\section{Definitions and statement}

Atomic units are used: lengths in bohr, energies in hartree. An electron has the coordinate $x=(\mathbf r,s)$, and $\int dx$ includes the sum over the spin $s$. The arguments $1,2$ stand for $x_1,x_2$, and $r_{12}=|\mathbf r_1-\mathbf r_2|$. The spin orbitals $\chi_i$ may be complex. They are normalised and have finite kinetic energy, $\|\nabla\chi_i\|<\infty$. Orthogonality is not assumed unless it is stated.

The Coulomb and exchange integrals are
\begin{equation}\label{eq:Jdef}
J_{ij}=\iint\frac{|\chi_i(1)|^2\,|\chi_j(2)|^2}{r_{12}}\,dx_1dx_2 ,
\end{equation}
\begin{equation}\label{eq:Kdef}
K_{ij}=\iint\frac{\chi_i^*(1)\chi_j(1)\,\chi_j^*(2)\chi_i(2)}{r_{12}}\,dx_1dx_2 .
\end{equation}
Introduce the pair densities and the Coulomb form,
\begin{equation}\label{eq:D}
\rho_{ij}(\mathbf r)=\sum_s\chi_i^*(\mathbf r,s)\chi_j(\mathbf r,s),\qquad
D[\rho,\tau]=\iint\frac{\rho^*(\mathbf r_1)\,\tau(\mathbf r_2)}{r_{12}}\,d^3r_1d^3r_2 .
\end{equation}
Since $\rho_{ji}=\rho_{ij}^*$ and $r_{12}$ is symmetric,
\begin{equation}\label{eq:JKD}
J_{ij}=D[\rho_{ii},\rho_{jj}],\qquad K_{ij}=D[\rho_{ij},\rho_{ij}],\qquad K_{ii}=J_{ii}.
\end{equation}

For $N$ occupied spin orbitals define the operators
\begin{equation}\label{eq:ops}
\begin{aligned}
(\hat J\varphi)(1)&=\sum_{j=1}^N\varphi(1)\int\frac{|\chi_j(2)|^2}{r_{12}}\,dx_2 ,\\
(\hat K\varphi)(1)&=\sum_{j=1}^N\chi_j(1)\int\frac{\chi_j^*(2)\varphi(2)}{r_{12}}\,dx_2 .
\end{aligned}
\end{equation}
Both sums run over all occupied spin orbitals. The core operator $\hat h$ is $-\tfrac12\nabla^2$ plus the attraction of fixed point nuclei, and the Fock operator is $\hat f=\hat h+\hat J-\hat K$. For orthonormal orbitals the Slater determinant has the electronic energy
\begin{equation}\label{eq:E}
E=\sum_i h_{ii}+\sum_{i<j}(J_{ij}-K_{ij}),\qquad h_{ii}=\langle\chi_i|\hat h|\chi_i\rangle .
\end{equation}
Making $E$ stationary under the orthonormality constraints gives the Hartree--Fock equations, in canonical form $\hat f\chi_i=\varepsilon_i\chi_i$.

An operator inequality $\hat A\le\hat B$ means $\langle\varphi|\hat A|\varphi\rangle\le\langle\varphi|\hat B|\varphi\rangle$ for every $\varphi$ of finite kinetic energy, with the kinetic term read as $\tfrac12\|\nabla\varphi\|^2$.

\paragraph{Claim.} For every pair of spin orbitals
\begin{equation}\label{eq:chain}
0\le K_{ij}\le J_{ij}\le\sqrt{J_{ii}J_{jj}}\le\tfrac12\,(J_{ii}+J_{jj}),
\end{equation}
and for every set of occupied spin orbitals
\begin{equation}\label{eq:opclaim}
\hat K\ge0,\qquad \hat J-\hat K\ge0,\qquad \hat h\le\hat f\le\hat h+\hat J .
\end{equation}
The four inequalities of \eqref{eq:chain} are called links 1 to 4, from left to right.

\paragraph{Convergence.} Hardy's inequality in three dimensions reads $\int|\varphi|^2|\mathbf r-\mathbf r_0|^{-2}dx\le4\|\nabla\varphi\|^2$ for any point $\mathbf r_0$. With the Schwarz inequality it gives
\begin{equation}\label{eq:hardy}
\int\frac{|\rho_{ij}(\mathbf r)|}{|\mathbf r-\mathbf r_0|}\,d^3r\le2\|\nabla\chi_j\|,\qquad
\int|\rho_{ij}|\,d^3r\le1 .
\end{equation}
Each $|\rho_{ij}|$ thus has a bounded potential and a finite charge. The integrals \eqref{eq:Jdef} and \eqref{eq:Kdef} converge absolutely, and the nuclear attraction is finite.

\section{First derivation: Fourier transform and pair function}

\subsection*{The Coulomb form is an inner product}

Take $\tilde\rho(\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf r}\rho(\mathbf r)\,d^3r$. The kernel $1/r$ is not integrable over all space, so screen it with $\kappa>0$. The angular integration leaves
\begin{equation}\label{eq:yukawa}
\int e^{-i\mathbf k\cdot\mathbf r}\,\frac{e^{-\kappa r}}{r}\,d^3r
=\frac{4\pi}{k}\int_0^\infty e^{-\kappa r}\sin kr\,dr=\frac{4\pi}{k^2+\kappa^2}.
\end{equation}
By Sobolev's inequality an orbital of finite kinetic energy has an integrable fourth power, so the pair densities are square integrable. Let $\rho$ and $\tau$ be linear combinations of pair densities. The convolution theorem and Plancherel's theorem give
\begin{equation}\label{eq:screened}
\iint\rho^*(\mathbf r_1)\frac{e^{-\kappa r_{12}}}{r_{12}}\tau(\mathbf r_2)\,d^3r_1d^3r_2
=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2+\kappa^2}\,\tilde\rho^*(\mathbf k)\tilde\tau(\mathbf k).
\end{equation}
Let $\kappa\to0$. The left side tends to $D[\rho,\tau]$ by dominated convergence and \eqref{eq:hardy}. For $\tau=\rho$ the right side converges monotonically, which shows that $|\tilde\rho|^2/k^2$ is integrable. For $\tau\ne\rho$ the bound $2|\tilde\rho\tilde\tau|\le|\tilde\rho|^2+|\tilde\tau|^2$ then supplies a dominating function. Hence
\begin{equation}\label{eq:fourier}
D[\rho,\tau]=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,\tilde\rho^*(\mathbf k)\tilde\tau(\mathbf k).
\end{equation}
The weight $4\pi/k^2$ is positive. Therefore $D[\rho,\rho]>0$ unless $\rho$ vanishes almost everywhere, whatever the sign or phase of $\rho$.

\subsection*{Link 1}

By \eqref{eq:JKD} the exchange integral is the Coulomb form of one density with itself:
\begin{equation}\label{eq:Kpos}
K_{ij}=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,|\tilde\rho_{ij}(\mathbf k)|^2\ge0 .
\end{equation}
Equality holds precisely when $\rho_{ij}=0$ almost everywhere, as for two orbitals of opposite spin. Orthogonality is the weaker condition $\tilde\rho_{ij}(\mathbf 0)=0$.

\subsection*{Link 2}

Form the antisymmetric pair function $\Phi(1,2)=\chi_i(1)\chi_j(2)-\chi_j(1)\chi_i(2)$. Its squared modulus is
\begin{equation}\label{eq:Phi}
\begin{aligned}
|\Phi|^2={}&|\chi_i(1)|^2|\chi_j(2)|^2+|\chi_j(1)|^2|\chi_i(2)|^2\\
&-2\,\mathrm{Re}\,\bigl[\chi_i^*(1)\chi_j(1)\chi_j^*(2)\chi_i(2)\bigr].
\end{aligned}
\end{equation}
Divide by $r_{12}$ and integrate. Each of the first two terms gives $J_{ij}$. The last gives $-2K_{ij}$, since $K_{ij}$ is real. So
\begin{equation}\label{eq:JminusK}
J_{ij}-K_{ij}=\frac12\iint\frac{|\Phi(1,2)|^2}{r_{12}}\,dx_1dx_2\ge0 ,
\end{equation}
because $1/r_{12}$ is positive at every pair of points. Equality requires $\Phi=0$. Multiplying $\Phi=0$ by $\chi_j^*(2)$ and integrating over $x_2$ gives $\chi_i=\langle\chi_j|\chi_i\rangle\chi_j$. Thus $K_{ij}=J_{ij}$ precisely when the two orbitals agree up to a constant phase.

\subsection*{Links 3 and 4}

Apply \eqref{eq:fourier} to the difference $\rho_{ii}-\lambda\rho_{jj}$ with real $\lambda$:
\begin{equation}\label{eq:quadratic}
0\le D[\rho_{ii}-\lambda\rho_{jj},\rho_{ii}-\lambda\rho_{jj}]=J_{ii}-2\lambda J_{ij}+\lambda^2J_{jj}.
\end{equation}
Here $J_{jj}>0$, because $\rho_{jj}$ does not vanish. The choice $\lambda=J_{ij}/J_{jj}$ gives $J_{ij}^2\le J_{ii}J_{jj}$, which is link 3. Equality requires $\rho_{ii}=\lambda\rho_{jj}$, and normalisation then fixes $\lambda=1$: the two densities coincide. Link 4 follows from
\begin{equation}\label{eq:amgm}
\tfrac12(J_{ii}+J_{jj})-\sqrt{J_{ii}J_{jj}}=\tfrac12\bigl(\sqrt{J_{ii}}-\sqrt{J_{jj}}\bigr)^2\ge0 ,
\end{equation}
with equality precisely when $J_{ii}=J_{jj}$.

\subsection*{Operators}

No step used orthogonality, so $\chi_i$ may be replaced by any normalised $\varphi$ of finite kinetic energy. Denote the resulting integrals by $J_{\varphi j}$ and $K_{\varphi j}$. From \eqref{eq:ops} and links 1 and 2,
\begin{equation}\label{eq:expect}
\langle\varphi|\hat K|\varphi\rangle=\sum_jK_{\varphi j}\ge0,\qquad
\langle\varphi|\hat J-\hat K|\varphi\rangle=\sum_j(J_{\varphi j}-K_{\varphi j})\ge0 .
\end{equation}
Since $\hat f-\hat h=\hat J-\hat K$ and $(\hat h+\hat J)-\hat f=\hat K$, this proves \eqref{eq:opclaim}.

\section{Second derivation: decomposition into balls}

This route stays in position space. It writes $1/r_{12}$ as a positive superposition of products and proves the inequalities for each member of the superposition.

\subsection*{The kernel}

Let $\Omega$ be the ball of radius $a$ about the point $\mathbf z$. Let $\theta_\Omega(\mathbf r)$ be $1$ inside it and $0$ outside. The ball contains both $\mathbf r_1$ and $\mathbf r_2$ when $\mathbf z$ lies within $a$ of each. These centres fill a lens made of two spherical caps, so
\begin{equation}\label{eq:lensdef}
\int\theta_\Omega(\mathbf r_1)\theta_\Omega(\mathbf r_2)\,d^3z=V(a,r_{12}).
\end{equation}
The lens volume $V(a,r)$ vanishes for $r\ge2a$. For $r<2a$, slicing the caps into discs gives
\begin{equation}\label{eq:lens}
V(a,r)=2\int_{r/2}^a\pi(a^2-t^2)\,dt=\frac{4\pi}{3}a^3-\pi a^2r+\frac{\pi}{12}r^3 .
\end{equation}
Integrate over the radius with the weight $1/(\pi a^5)$:
\begin{equation}\label{eq:radius}
\int_{r/2}^\infty\frac{V(a,r)}{\pi a^5}\,da=\frac{8}{3r}-\frac2r+\frac1{3r}=\frac1r .
\end{equation}
The result is the Fefferman--de la Llave representation
\begin{equation}\label{eq:balls}
\frac1{r_{12}}=\int d\mu\;\theta_\Omega(\mathbf r_1)\,\theta_\Omega(\mathbf r_2),\qquad
d\mu=\frac{d^3z\,da}{\pi a^5},
\end{equation}
in which $\mu$ is a positive measure on the set of all balls.

\subsection*{The integrals}

Multiplication by $\theta_\Omega$ is an orthogonal projector $\hat P_\Omega$. Define the overlap of two orbitals inside the ball and the population of the ball:
\begin{equation}\label{eq:Q}
Q_{ij}(\Omega)=\int\theta_\Omega\,\rho_{ij}\,d^3r=\langle\hat P_\Omega\chi_i|\hat P_\Omega\chi_j\rangle,\qquad
n_i(\Omega)=Q_{ii}(\Omega)\ge0 .
\end{equation}
Insert \eqref{eq:balls} into \eqref{eq:Jdef} and \eqref{eq:Kdef}. The integrals converge absolutely, so Fubini's theorem allows the integration over balls to be done last. For a fixed ball the integrations over the two electrons separate:
\begin{equation}\label{eq:JKballs}
J_{ij}=\int d\mu\;n_i\,n_j,\qquad K_{ij}=\int d\mu\;|Q_{ij}|^2 .
\end{equation}

\subsection*{The chain}

Fix a ball and a number $t>0$. Then
\begin{equation}\label{eq:local}
0\le|Q_{ij}|^2\le n_in_j\le\tfrac12\bigl(t\,n_i^2+n_j^2/t\bigr).
\end{equation}
The middle step is the Schwarz inequality for the one-electron functions $\hat P_\Omega\chi_i$ and $\hat P_\Omega\chi_j$. The last step is $(t\,n_i-n_j)^2\ge0$ divided by $2t$. Integration with the positive measure $\mu$ preserves each inequality:
\begin{equation}\label{eq:family}
0\le K_{ij}\le J_{ij}\le m(t),\qquad m(t)=\tfrac12\bigl(t\,J_{ii}+J_{jj}/t\bigr).
\end{equation}
This contains links 1 and 2. Both $J_{ii}$ and $J_{jj}$ are positive by \eqref{eq:Jdef}, so $m(t)$ has its minimum at $t=\sqrt{J_{jj}/J_{ii}}$, where it equals $\sqrt{J_{ii}J_{jj}}$. That value of $t$ gives link 3. The minimum cannot exceed $m(1)=\tfrac12(J_{ii}+J_{jj})$, which is link 4.

\subsection*{Operators}

For each ball define the operator
\begin{equation}\label{eq:M}
\hat M_\Omega=\sum_{j=1}^N\hat P_\Omega|\chi_j\rangle\langle\chi_j|\hat P_\Omega,\qquad
N_\Omega=\mathrm{tr}\,\hat M_\Omega=\sum_{j=1}^Nn_j(\Omega).
\end{equation}
Inserting \eqref{eq:balls} into \eqref{eq:ops} gives, in the sense of expectation values,
\begin{equation}\label{eq:opballs}
\hat K=\int d\mu\;\hat M_\Omega,\qquad \hat J=\int d\mu\;N_\Omega\,\hat P_\Omega .
\end{equation}
The operator $\hat M_\Omega$ is a finite sum of positive semidefinite terms of rank at most one. Its eigenvalues are non-negative and add up to $N_\Omega$, so none exceeds $N_\Omega$. It also annihilates every function that vanishes inside the ball. Hence
\begin{equation}\label{eq:Mbound}
0\le\hat M_\Omega\le N_\Omega\,\hat P_\Omega .
\end{equation}
Integration over balls gives $0\le\hat K\le\hat J$. Subtracting this from $\hat h+\hat J$ gives $\hat h+\hat J\ge\hat f\ge\hat h$, and \eqref{eq:opclaim} is proved a second time.

\section{Consequences}

\paragraph{Total energy.} The Hartree product $\chi_1(1)\cdots\chi_N(N)$ has the energy $E_{\rm prod}=\sum_ih_{ii}+\sum_{i<j}J_{ij}$. For the same orthonormal orbitals, \eqref{eq:E} and links 1 and 2 give
\begin{equation}\label{eq:Ebounds}
\sum_ih_{ii}\le E=E_{\rm prod}-\sum_{i<j}K_{ij}\le E_{\rm prod}.
\end{equation}

\paragraph{Orbital energies.} Represent $\hat h$, $\hat f$ and $\hat h+\hat J$ in one finite basis, with the same occupied orbitals in $\hat f$ and $\hat J$. Number the eigenvalues $\varepsilon_n$ of each in ascending order. The Courant--Fischer min--max theorem turns \eqref{eq:opclaim} into
\begin{equation}\label{eq:minmax}
\varepsilon_n(\hat h)\le\varepsilon_n(\hat f)\le\varepsilon_n(\hat h+\hat J).
\end{equation}

\paragraph{Closed shells.} Let each occupied spatial orbital carry both spins. Let $\hat J_c$ and $\hat K_c$ be the operators \eqref{eq:ops} summed over the spatial orbitals, each counted once. On a function of definite spin, both spins contribute to $\hat J$ and the parallel spin alone to $\hat K$. Thus $\hat J=2\hat J_c$ and $\hat f=\hat h+2\hat J_c-\hat K_c$. Applied to the orbitals of one spin, \eqref{eq:opclaim} gives $0\le\hat K_c\le\hat J_c$. The lower bound on $\hat f$ therefore improves:
\begin{equation}\label{eq:closed}
\hat h+\tfrac12\hat J\le\hat f\le\hat h+\hat J .
\end{equation}

\section{The orbitals $\sigma_g$ and $\sigma_u$ of H$_2$}

\subsection*{Model and integrals}

Place protons at $\mathbf A$ and $\mathbf B$, a distance $R$ apart, with midpoint $\mathbf C$. The model has one normalised Gaussian on each,
\begin{equation}\label{eq:basis}
\eta_A(\mathbf r)=(2\alpha/\pi)^{3/4}e^{-\alpha|\mathbf r-\mathbf A|^2},\qquad
S=\langle\eta_A|\eta_B\rangle=e^{-\alpha R^2/2}.
\end{equation}
The exponent is assumed to be $\alpha=0.4$ bohr$^{-2}$ at every $R$. All numbers below belong to this model. The symmetry orbitals are
\begin{equation}\label{eq:mo}
\sigma_g=\frac{\eta_A+\eta_B}{\sqrt{2(1+S)}},\qquad \sigma_u=\frac{\eta_A-\eta_B}{\sqrt{2(1-S)}} .
\end{equation}
They are given the same spin in $K_{gu}$.

Let $G_X=(2\alpha/\pi)^{3/2}e^{-2\alpha|\mathbf r-\mathbf X|^2}$ be a unit charge cloud about $\mathbf X$. Then $\eta_A^2=G_A$, and completing the square gives $\eta_A\eta_B=S\,G_C$. The pair densities are
\begin{equation}\label{eq:dens}
\begin{gathered}
\rho_{gg}=\frac{G_A+G_B+2SG_C}{2(1+S)},\qquad
\rho_{uu}=\frac{G_A+G_B-2SG_C}{2(1-S)},\\
\rho_{gu}=\frac{G_A-G_B}{2\sqrt{1-S^2}} .
\end{gathered}
\end{equation}
A cloud at the origin has the transform $e^{-k^2/8\alpha}$. By \eqref{eq:fourier}, two clouds a distance $d$ apart have the interaction
\begin{equation}\label{eq:u}
\begin{aligned}
u(d)&=\frac2\pi\int_0^\infty e^{-k^2/4\alpha}\,\frac{\sin kd}{kd}\,dk\\
&=2\sqrt{\frac\alpha\pi}\int_0^1e^{-\alpha d^2t^2}dt=\frac{\mathrm{erf}(\sqrt\alpha\,d)}{d}.
\end{aligned}
\end{equation}
The second form follows from $\sin(kd)/(kd)=\int_0^1\cos(kdt)\,dt$. Write $u_0=u(0)=2\sqrt{\alpha/\pi}$, $u_1=u(R/2)$ and $u_2=u(R)$. Expanding \eqref{eq:JKD} in the clouds gives
\begin{equation}\label{eq:H2}
\begin{aligned}
J_{gg}&=\frac{u_0+u_2+4Su_1+2S^2u_0}{2(1+S)^2}, &
J_{gu}&=\frac{u_0+u_2-2S^2u_0}{2(1-S^2)},\\
J_{uu}&=\frac{u_0+u_2-4Su_1+2S^2u_0}{2(1-S)^2}, &
K_{gu}&=\frac{u_0-u_2}{2(1-S^2)} .
\end{aligned}
\end{equation}
In particular
\begin{equation}\label{eq:H2diff}
J_{gu}-K_{gu}=\frac{u_2-S^2u_0}{1-S^2}.
\end{equation}
For $d=R$ the integrand over $t$ in \eqref{eq:u} lies between $e^{-\alpha R^2}=S^2$ and $1$. Hence $S^2u_0<u_2<u_0$, and links 1 and 2 are strict at every finite $R>0$. Link 3 is strict too, since $\rho_{uu}$ vanishes at the midpoint and $\rho_{gg}$ does not.

\subsection*{Dependence on bond length}

The table evaluates \eqref{eq:H2}, with $R$ in bohr and the integrals in hartree. Its last four columns are the members of \eqref{eq:chain} in order.

\begin{center}
\begin{tabular}{c|cc|cccc}
$R$ & $J_{gg}$ & $J_{uu}$ & $K_{gu}$ & $J_{gu}$ & $\sqrt{J_{gg}J_{uu}}$ & $\tfrac12(J_{gg}+J_{uu})$\\
\hline
0.5 & 0.7077 & 0.5808 & 0.1213 & 0.5923 & 0.6411 & 0.6442\\
1.0 & 0.6894 & 0.5749 & 0.1285 & 0.5851 & 0.6295 & 0.6321\\
1.4 & 0.6658 & 0.5673 & 0.1378 & 0.5759 & 0.6146 & 0.6166\\
2.0 & 0.6178 & 0.5518 & 0.1569 & 0.5567 & 0.5839 & 0.5848\\
3.0 & 0.5321 & 0.5181 & 0.1967 & 0.5169 & 0.5251 & 0.5251\\
5.0 & 0.4559 & 0.4578 & 0.2568 & 0.4568 & 0.4568 & 0.4568
\end{tabular}
\end{center}

The difference $J_{gg}-J_{uu}$ changes sign between the last two rows and vanishes at $R=3.58$ bohr. There link 4 is an equality while link 3 stays strict: $J_{gg}=J_{uu}=0.49761$ hartree and $J_{gu}=0.49502$ hartree.

\paragraph{Short bonds.} Put $y=\alpha R^2$, so that $S=e^{-y/2}$. Expanding \eqref{eq:u} gives
\begin{equation}\label{eq:series}
\frac{u_2}{u_0}=1-\frac y3+\frac{y^2}{10}+O(y^3),\qquad
\frac{u_1}{u_0}=1-\frac y{12}+\frac{y^2}{160}+O(y^3).
\end{equation}
In units of $u_0$, the numerators of $J_{gg}$, $J_{uu}$, $J_{gu}$ and $K_{gu}$ begin with $8$, $\tfrac{49}{120}y^2$, $\tfrac53y$ and $\tfrac13y$. The denominators begin with $8$, $\tfrac12y^2$, $2y$ and $2y$. As $R\to0$,
\begin{equation}\label{eq:short}
J_{gg}\to u_0,\qquad J_{uu}\to\tfrac{49}{60}u_0,\qquad J_{gu}\to\tfrac56u_0,\qquad K_{gu}\to\tfrac16u_0 .
\end{equation}
All four links remain strict in this limit. Also $J_{gu}>J_{uu}$ there, so the geometric mean in link 3 cannot be replaced by the smaller diagonal integral.

\paragraph{Long bonds.} As $R\to\infty$, both $S$ and $u_2-1/R$ vanish faster than any power of $1/R$. Up to such terms,
\begin{equation}\label{eq:long}
J_{gg}\simeq J_{uu}\simeq J_{gu}\simeq\frac12\Bigl(u_0+\frac1R\Bigr),\qquad
K_{gu}\simeq\frac12\Bigl(u_0-\frac1R\Bigr).
\end{equation}
The gap in link 2 closes as $1/R$, and all four integrals tend to $u_0/2=0.3568$ hartree. No constant factor below one can therefore be inserted on the right of link 2, 3 or 4, even for orthogonal orbitals.

The bond length $R$ is varied in the figure at fixed $\alpha=0.4$ bohr$^{-2}$, and the integrals \eqref{eq:H2} keep the order $0<K_{gu}<J_{gu}<\sqrt{J_{gg}J_{uu}}$ throughout, although $J_{gu}$ exceeds $J_{uu}$ for short bonds. The arithmetic mean of link 4 is left out, since it would almost coincide with the geometric mean. As the bond stretches, the three Coulomb integrals merge quickly, while the gap in link 2 closes only as $1/R$, with $J_{gu}$ approaching $u_0/2=0.3568$ hartree from above and $K_{gu}$ from below.

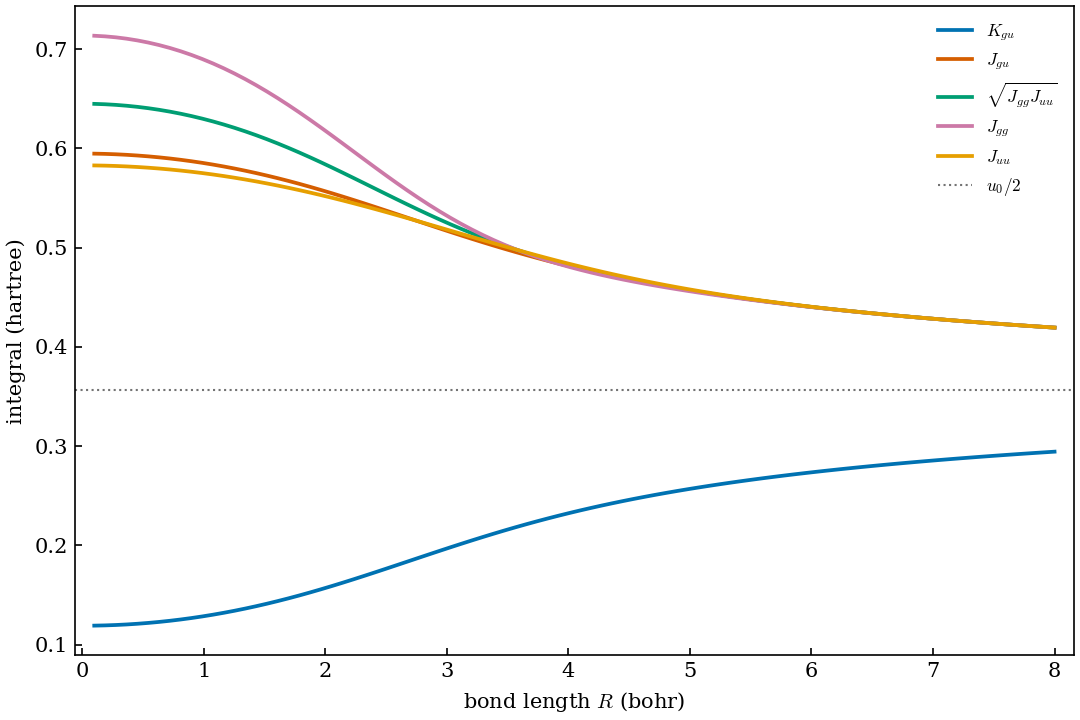

\subsection*{The Fock operator}

Occupy $\sigma_g$ with both spins. The operators $\hat h$, $\hat J$ and $\hat K$ commute with inversion through $\mathbf C$, so they are diagonal in the basis $\sigma_g,\sigma_u$. The occupied orbital is thus self-consistent in this basis, and
\begin{equation}\label{eq:eps}
\varepsilon_g=h_{gg}+J_{gg},\qquad \varepsilon_u=h_{uu}+2J_{gu}-K_{gu}.
\end{equation}
The potential of one cloud follows from \eqref{eq:u} with $\alpha$ replaced by $2\alpha$: it is $v(d)=\mathrm{erf}(\sqrt{2\alpha}\,d)/d$. For the kinetic energy use $-\tfrac12\nabla^2\eta_A=(3\alpha-2\alpha^2|\mathbf r-\mathbf A|^2)\eta_A$. The mean of $|\mathbf r-\mathbf A|^2$ is $3/(4\alpha)$ in $G_A$ and $3/(4\alpha)+R^2/4$ in $G_C$. Hence
\begin{equation}\label{eq:core}
\begin{gathered}
h_{AA}=\tfrac32\alpha-v(0)-v(R),\qquad
h_{AB}=S\bigl[\tfrac32\alpha-\tfrac12\alpha^2R^2-2v(R/2)\bigr],\\
h_{gg}=\frac{h_{AA}+h_{AB}}{1+S},\qquad h_{uu}=\frac{h_{AA}-h_{AB}}{1-S}.
\end{gathered}
\end{equation}
At $R=1.4$ bohr the eigenvalues, in hartree, are as follows.

\begin{center}
\begin{tabular}{c|cccc}
 & $\hat h$ & $\hat h+\tfrac12\hat J$ & $\hat f$ & $\hat h+\hat J$\\
\hline
$\sigma_g$ & $-1.1781$ & $-0.5123$ & $-0.5123$ & $0.1535$\\
$\sigma_u$ & $-0.5041$ & $0.0718$ & $0.5099$ & $0.6477$
\end{tabular}
\end{center}

The occupied level attains the lower bound of \eqref{eq:closed}, because $K_{gg}=J_{gg}$. The empty level lies $J_{gu}-K_{gu}=0.4381$ hartree above that bound and $K_{gu}=0.1378$ hartree below the upper one.

\section{What each route assumes}

\paragraph{Both routes.} The interaction is a spin-independent multiplication operator, and the orbitals have finite kinetic energy, which secures absolute convergence through \eqref{eq:hardy}. Neither route uses orthogonality, self-consistency or a particular basis. The form of $\hat h$ plays no part in the inequalities, since it cancels from both differences in \eqref{eq:opclaim}. To compare the remaining premises, replace $1/r_{12}$ by a real even kernel $w(\mathbf r_1-\mathbf r_2)$ for which the integrals converge absolutely.

\paragraph{The first route} uses two separate properties of the kernel. A non-negative Fourier transform gives links 1, 3 and 4, and with them $\hat f\le\hat h+\hat J$. Non-negative values of $w$ give link 2, and with it $\hat h\le\hat f$. The passage to \eqref{eq:fourier} also used square-integrable pair densities and the limit $\kappa\to0$. Neither property of the kernel can stand in for the other, as two examples show.

The kernel $w=r_{12}^2$ is non-negative. Expand it as $r_1^2+r_2^2-2\,\mathbf r_1\cdot\mathbf r_2$ and apply it to $\rho_{gu}$, which has zero total charge. The first two terms drop out, and
\begin{equation}\label{eq:counter1}
K_{gu}^{(w)}=-2\,\Bigl|\int\mathbf r\,\rho_{gu}\,d^3r\Bigr|^2=-\frac{R^2}{2(1-S^2)}<0 .
\end{equation}
Link 1 fails.

The kernel $w=\cos[\mathbf q\cdot(\mathbf r_1-\mathbf r_2)]$ has a non-negative transform, made of two delta functions at $\pm\mathbf q$. Take $\eta_A$ and $\eta_B$ with opposite spins. Their pair density vanishes, so
\begin{equation}\label{eq:counter2}
K_{AB}^{(w)}=0,\qquad J_{AB}^{(w)}=e^{-q^2/4\alpha}\cos[\mathbf q\cdot(\mathbf A-\mathbf B)] .
\end{equation}
For $\mathbf q\cdot(\mathbf A-\mathbf B)=\pi$ the Coulomb integral is negative, and link 2 fails.

\paragraph{The second route} uses a single property of the kernel,
\begin{equation}\label{eq:mixture}
w(r)=\int_0^\infty p(a)\,V(a,r)\,da,\qquad p(a)\ge0 ,
\end{equation}
with $p=1/(\pi a^5)$ in the Coulomb case. Its tools are Fubini's theorem, the Schwarz inequality for one-electron functions and the trace bound \eqref{eq:Mbound}. It needs no Fourier transform, no screening limit and no two-electron function. All of \eqref{eq:chain} and \eqref{eq:opclaim} follows for any kernel of the form \eqref{eq:mixture}.

\paragraph{Relation between the premises.} The premise \eqref{eq:mixture} implies both positivity properties of the first route. Each $V(a,r)$ is non-negative. It is also the convolution of a ball's indicator function with itself, so its transform is the square of a real function.

The converse is false. By \eqref{eq:lens}, $\partial^2V/\partial r^2=\pi r/2$ for $r<2a$, and both $V$ and $\partial V/\partial r$ vanish at $r=2a$. Every kernel \eqref{eq:mixture} is therefore convex in $r$. The kernel $u(r)$ of \eqref{eq:u} is positive and has the positive transform $4\pi e^{-k^2/4\alpha}/k^2$, so the first route proves \eqref{eq:chain} and \eqref{eq:opclaim} for it. But $u(r)=u_0\,[1-\alpha r^2/3+O(r^4)]$ is concave near $r=0$, so it has no decomposition into balls with non-negative weight. The premise of the second route is strictly stronger than the two positivity properties of the first, and the Coulomb kernel satisfies all three.